Relative strengths of hyperfine and fine-structure components

When an angular momentum that takes no part in a transition is coupled to one that does, a line divides into components. We derive the strength of each component and the sum rules that connect them. At each "Stop and predict", work out your own answer before reading on.

1. Premises and conventions

Angular momenta are in units of ħ. Unprimed quantum numbers belong to the lower level and primed ones to the upper level. The symbol Σ[a,b] means a sum over a and b.

Premise 1. Each electronic level has a definite angular momentum J and states |J m⟩. The nucleus has spin I and states |I μ⟩, the same for both levels. The hyperfine states are

|F M⟩ = Σ[μ,m] ⟨I μ J m|F M⟩ |I μ⟩|J m⟩,   (1)

with electronic states that do not depend on F. Thus we take no external field and no mixing of different electronic levels by the hyperfine interaction.

Premise 2. The transition operator is the electric dipole moment d of the electrons. It is a tensor of rank 1 with components d₀ = d_z and d±₁ = ∓(d_x ± i d_y)/√2, written d_q. It acts as the identity on the nuclear spin and on the electron spin.

Premise 3, used from section 6 on. Each electronic level belongs to a term of definite orbital angular momentum L and total electron spin s. Its states are formed as in (1), with s and L coupled to J, from orbital states that do not depend on J.

The Clebsch–Gordan coefficients are real and follow the Condon–Shortley convention. Three angular momenta form a triangle if |j₁ − j₂| ≤ j ≤ j₁ + j₂ and j₁ + j₂ + j is an integer. For a triangle, and at fixed m,

Σ[m₁,m₂] ⟨j₁ m₁ j₂ m₂|j m⟩² = 1.   (2)

We use the Wigner–Eckart theorem in the form

⟨j′ m′|d_q|j m⟩ = ⟨j m 1 q|j′ m′⟩ ⟨j′‖d‖j⟩ / √(2j′+1),   (3)

which fixes the normalisation of the reduced matrix element ⟨j′‖d‖j⟩. It holds with j equal to L, J or F, because d is a vector under the rotations generated by each of them. If j, 1 and j′ form no triangle, the matrix elements vanish and we set the reduced element to zero.

The line strength S(j,j′) is the sum of |⟨j′ m′|d_q|j m⟩|² over m, q and m′. Take weak, isotropic, unpolarised broadband light with the same spectral energy density at every component, and equal populations in all lower sublevels. The golden rule then makes the absorption rate of each component proportional to its strength.

Stop and predict. When you insert (3) into the definition of S, does a factor 2j′+1 survive?

It does not. At fixed m′ the sum over m and q gives 1 by (2). The 2j′+1 values of m′ then cancel the denominator, so

S(j,j′) = |⟨j′‖d‖j⟩|².   (4)

In particular, S(J,J′) is a sum over electronic sublevels, with no sum over the nuclear projection μ.

2. Recoupling three angular momenta

Consider two ways of coupling three angular momenta to a total j. We may couple j₁ and j₂ to j₁₂ and then add j₃. Or we may couple j₂ and j₃ to j₂₃ and then couple j₁ with j₂₃. Expanding both states in the uncoupled basis gives their overlap:

U(j₁₂,j₂₃) = Σ ⟨j₁ m₁ j₂ m₂|j₁₂ m₁₂⟩ ⟨j₁₂ m₁₂ j₃ m₃|j m⟩ × ⟨j₂ m₂ j₃ m₃|j₂₃ m₂₃⟩ ⟨j₁ m₁ j₂₃ m₂₃|j m⟩.   (5)

The sum runs over all projections except m. The overlap is a matrix element of the identity, which is a scalar, so it does not depend on m. The 6j symbol, written with its two rows separated by a semicolon, is defined by

U(j₁₂,j₂₃) = (−1)^(j₁+j₂+j₃+j) √[(2j₁₂+1)(2j₂₃+1)] {j₁ j₂ j₁₂; j₃ j j₂₃}.   (6)

It vanishes unless the four couplings in (5) are all triangles. We use its tetrahedral symmetry: the symbol is unchanged by any permutation of its columns, and by exchanging the upper and lower entries in two columns at once.

Stop and predict. At fixed j and m, what kind of matrix is U, and what does that imply for a sum of squared 6j symbols?

U is real and connects two orthonormal bases of the same space, so it is orthogonal. Each of its columns has unit length. Squaring (6) and summing over j₁₂ gives

Σ[j₁₂] (2j₁₂+1) {j₁ j₂ j₁₂; j₃ j j₂₃}² = 1/(2j₂₃+1),   (7)

provided that the column exists, which means that (j₂, j₃, j₂₃) and (j₁, j₂₃, j) are triangles.

3. The hyperfine matrix element

Stop and predict. The state (1) contains two angular momenta, I and J. Where will a third come from?

It is the rank 1 of the dipole operator. To see this, write (3) for F and F′, multiply by ⟨F M 1 q|F′ M′⟩, and sum over M and q at fixed M′. By (2),

⟨F′‖d‖F⟩ / √(2F′+1) = Σ[M,q] ⟨F M 1 q|F′ M′⟩ ⟨F′ M′|d_q|F M⟩.   (8)

Now expand both states with (1). By premise 2 the nuclear projection μ is the same on both sides of d_q. Applying (3) to the remaining electronic matrix element gives

⟨F′ M′|d_q|F M⟩ = [⟨J′‖d‖J⟩ / √(2J′+1)] × Σ[μ,m,m′] ⟨I μ J m|F M⟩ ⟨J m 1 q|J′ m′⟩ ⟨I μ J′ m′|F′ M′⟩.   (9)

Inserting (9) into (8) produces a sum over four Clebsch–Gordan coefficients:

Σ ⟨I μ J m|F M⟩ ⟨F M 1 q|F′ M′⟩ ⟨J m 1 q|J′ m′⟩ ⟨I μ J′ m′|F′ M′⟩.

Stop and predict. Compare this sum with (5). Which quantum numbers play the parts of j₁₂ and j₂₃?

The sums agree factor by factor with j₁ = I, j₂ = J, j₃ = 1, j₁₂ = F, j₂₃ = J′ and j = F′. In one scheme the nucleus and the electrons couple to F before the operator is added. In the other the operator first takes J to J′, and the nucleus is then added. By (6) the sum equals

(−1)^(I+J+1+F′) √[(2F+1)(2J′+1)] {I J F; 1 F′ J′}.

The factor √(2J′+1) cancels the one in (9). Multiplying (8) by √(2F′+1) leaves

⟨F′‖d‖F⟩ = (−1)^(I+J+1+F′) √[(2F+1)(2F′+1)] {I J F; 1 F′ J′} ⟨J′‖d‖J⟩.   (10)

4. The strength of a component

Move the first column of the 6j symbol to the end, which gives {J F I; F′ J′ 1}. Then exchange upper and lower entries in the last two columns, which gives {J J′ 1; F′ F I}. The exponent in (10) is an integer, so the phase drops out of the squared modulus. With (4),

S(F,F′) = (2F+1)(2F′+1) {J J′ 1; F′ F I}² S(J,J′).   (11)

This holds under premises 1 and 2. The electronic wavefunctions enter through the common factor S(J,J′), which we take to be nonzero. The ratios of the components are therefore fixed by the angular momenta. Coupling in the order J, I instead of I, J would multiply each state (1) by a sign and leave (11) unchanged.

Stop and predict. Which selection rule on F does (11) contain?

F, 1 and F′ must form a triangle. Hence F′ − F is 0 or ±1, and a component from F = 0 to F′ = 0 has zero strength.

5. The sum rules

Stop and predict. If you add all components that share one hyperfine level, how does the total depend on that level's quantum number?

With the identifications of section 3, equation (7) reads

Σ[F] (2F+1) {J J′ 1; F′ F I}² = 1/(2J′+1).

Summing (11) over the lower levels therefore gives

Σ[F] S(F,F′) = [(2F′+1)/(2J′+1)] S(J,J′).   (12)

Exchanging the first two columns of the symbol interchanges J with J′ and F with F′ without changing its value. The same argument then gives the sum over the upper levels:

Σ[F′] S(F,F′) = [(2F+1)/(2J+1)] S(J,J′).   (13)

Each total is proportional to the statistical weight of the shared level. Counting the states in the coupled and uncoupled bases gives Σ[F] (2F+1) = (2I+1)(2J+1), so

Σ[F,F′] S(F,F′) = (2I+1) S(J,J′).   (14)

The factor 2I+1 counts the nuclear projections that S(J,J′) leaves out. Dividing (11) by (13) gives the fraction of the strength from level F that goes to F′:

b(F,F′) = (2J+1)(2F′+1) {J J′ 1; F′ F I}².   (15)

Stop and predict. Can you obtain (13) without any 6j symbol?

Let P′ be the projector on the upper electronic level, and form A = Σ[q] d_q† P′ d_q. This is a scalar product of two vectors with a rotationally invariant projector between them, so A is a scalar. Within the lower electronic level it is therefore a multiple of the identity. Its trace over the 2J+1 states is S(J,J′) by definition, so the multiple is S(J,J′)/(2J+1).

A acts as the identity on the nucleus, so every state |F M⟩ has this same expectation value. The states |F′ M′⟩ span the upper level together with the nuclear spin, so this expectation value is the total strength leaving |F M⟩. Adding the 2F+1 values of M reproduces (13).

6. Fine structure and the product of two symbols

Stop and predict. Under premise 3, which angular momentum takes the place of the nuclear spin?

The electron spin does. The derivation used two facts: the states are coupled as in (1), and d acts as the identity on the first of the two angular momenta. Both hold for s and L coupled to J, and the second makes the strength zero between terms of different s. For terms of equal s, replace I by s, J by L and F by J in (11):

S(J,J′) = (2J+1)(2J′+1) {L L′ 1; J′ J s}² S(L,L′).   (16)

The same replacements in (12) and (13) give

Σ[J] S(J,J′) = [(2J′+1)/(2L′+1)] S(L,L′),
Σ[J′] S(J,J′) = [(2J+1)/(2L+1)] S(L,L′).   (17)

Inserting (16) into (11) gives the strength of a hyperfine component of a multiplet, under premises 1 to 3:

S(F,F′) = (2F+1)(2F′+1)(2J+1)(2J′+1) {J J′ 1; F′ F I}² {L L′ 1; J′ J s}² S(L,L′).   (18)

Each of the two spins contributes one squared 6j symbol. By (14) and (17), all components of the multiplet add up to (2I+1)(2s+1) S(L,L′).

7. Closed forms for J = J′ = 1/2

Take I ≥ 1 and write w(F,F′) = S(F,F′)/S(J,J′). Both levels split into F₊ = I + 1/2 and F₋ = I − 1/2.

Stop and predict. Once the two components with F′ = F are known, do the other two need a new matrix element?

They do not, because (13) supplies them. To find the first two, note that by (3) the 2 × 2 matrices of d_q are proportional to those of the angular momentum operator Ĵ for J = 1/2. Both levels have the same coefficients in (1), so we may use Ĵ in place of d in the ratio w. The denominator becomes the trace of Ĵ² over two states, which is 3/2.

Within one level F, the Wigner–Eckart theorem makes Ĵ equal to g F̂ for some number g. Taking the scalar product with F̂ and using Î = F̂ − Ĵ gives

g = [F(F+1) + 3/4 − I(I+1)] / [2F(F+1)].

This is 1/(2I+1) for F₊ and −1/(2I+1) for F₋. The numerator of w(F,F) is the trace of g²F̂² over that level, g²F(F+1)(2F+1). Dividing by 3/2 gives

w(F₊,F₊) = (I+1)(2I+3) / [3(2I+1)],
w(F₋,F₋) = I(2I−1) / [3(2I+1)].   (19)

By (13), the components leaving F₊ add up to I + 1 and those leaving F₋ add up to I. Subtracting (19) from these totals gives the same value twice:

w(F₊,F₋) = w(F₋,F₊) = 4I(I+1) / [3(2I+1)].   (20)

8. Numerical illustration: a model of the D1 line of ¹³³Cs

We model the line by an atom that obeys premises 1 to 3, with these assumed quantum numbers: I = 3.5 and s = 1/2, a lower level with L = 0 and J = 1/2, and an upper level with L′ = 1 and J′ = 1/2. The numbers below are results of this model. Both F and F′ take the values 3 and 4.

Stop and predict. Is the component from F = 4 to F′ = 4, which joins the two largest statistical weights, the strongest?

Begin with the fine structure. The lower term has a single value of J, so the first sum in (17) has one term. It gives S(J,J′)/S(L,L′) = 0.667 for the D1 line, and 1.33 for its partner with J′ = 3/2.

For the hyperfine components, the squared symbol in the table is {1/2 1/2 1; F′ F 7/2}². The ratio w follows from (11), the fraction b from (15), and the last column from (18).

F → F′ | squared symbol | w | b | S(F,F′)/S(L,L′)
3 → 3 | 0.0179 | 0.875 | 0.250 | 0.583
3 → 4 | 0.0417 | 2.625 | 0.750 | 1.750
4 → 3 | 0.0417 | 2.625 | 0.583 | 1.750
4 → 4 | 0.0231 | 1.875 | 0.417 | 1.250

The values of w agree with the closed forms (19) and (20). In the order of the table, the strengths stand in the ratio

7 : 21 : 21 : 15.

The two components that change F are equal, and each is stronger than 4 → 4: their larger squared symbol outweighs their smaller product of statistical weights.

The curve shared by the two components that change F crosses the curve for F₊ → F₊ at I = 3/2 and lies above it for every larger nuclear spin, while F₋ → F₋ is the weakest throughout. The curves show w from (19) and (20) for J = J′ = 1/2, drawn as continuous in I although only integer and half-integer values occur. The points at I = 3.5 are the values of w in the table, obtained from the 6j symbols in (11).

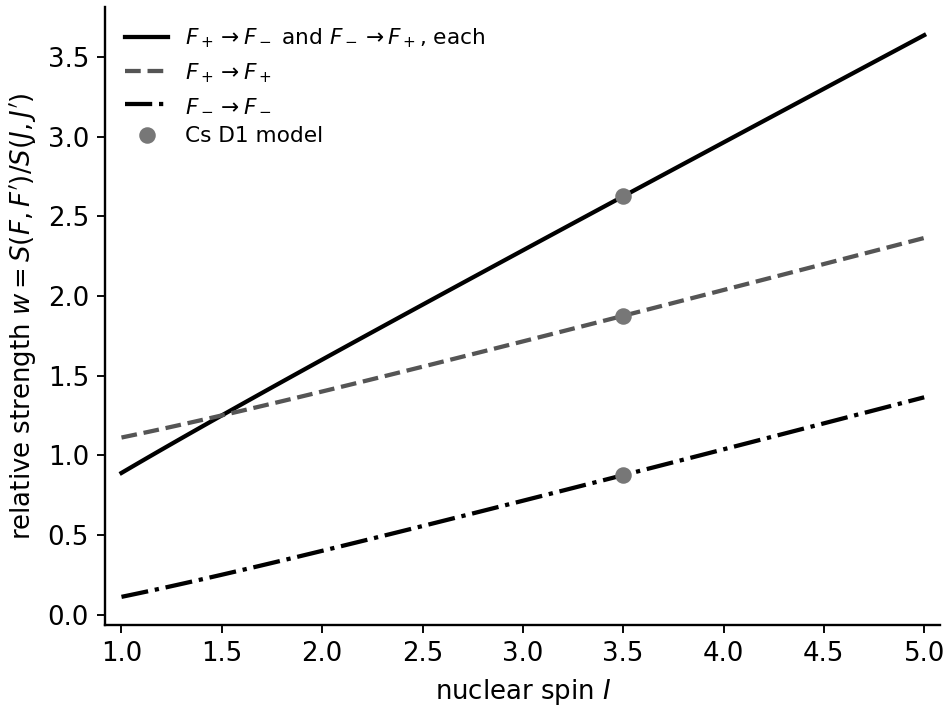

The values of w leaving F = 3 add up to 3.5, and those leaving F = 4 add up to 4.5. Each sum equals (2F+1)/2, as (13) requires. All four add up to 8, which is the factor 2I+1 of (14).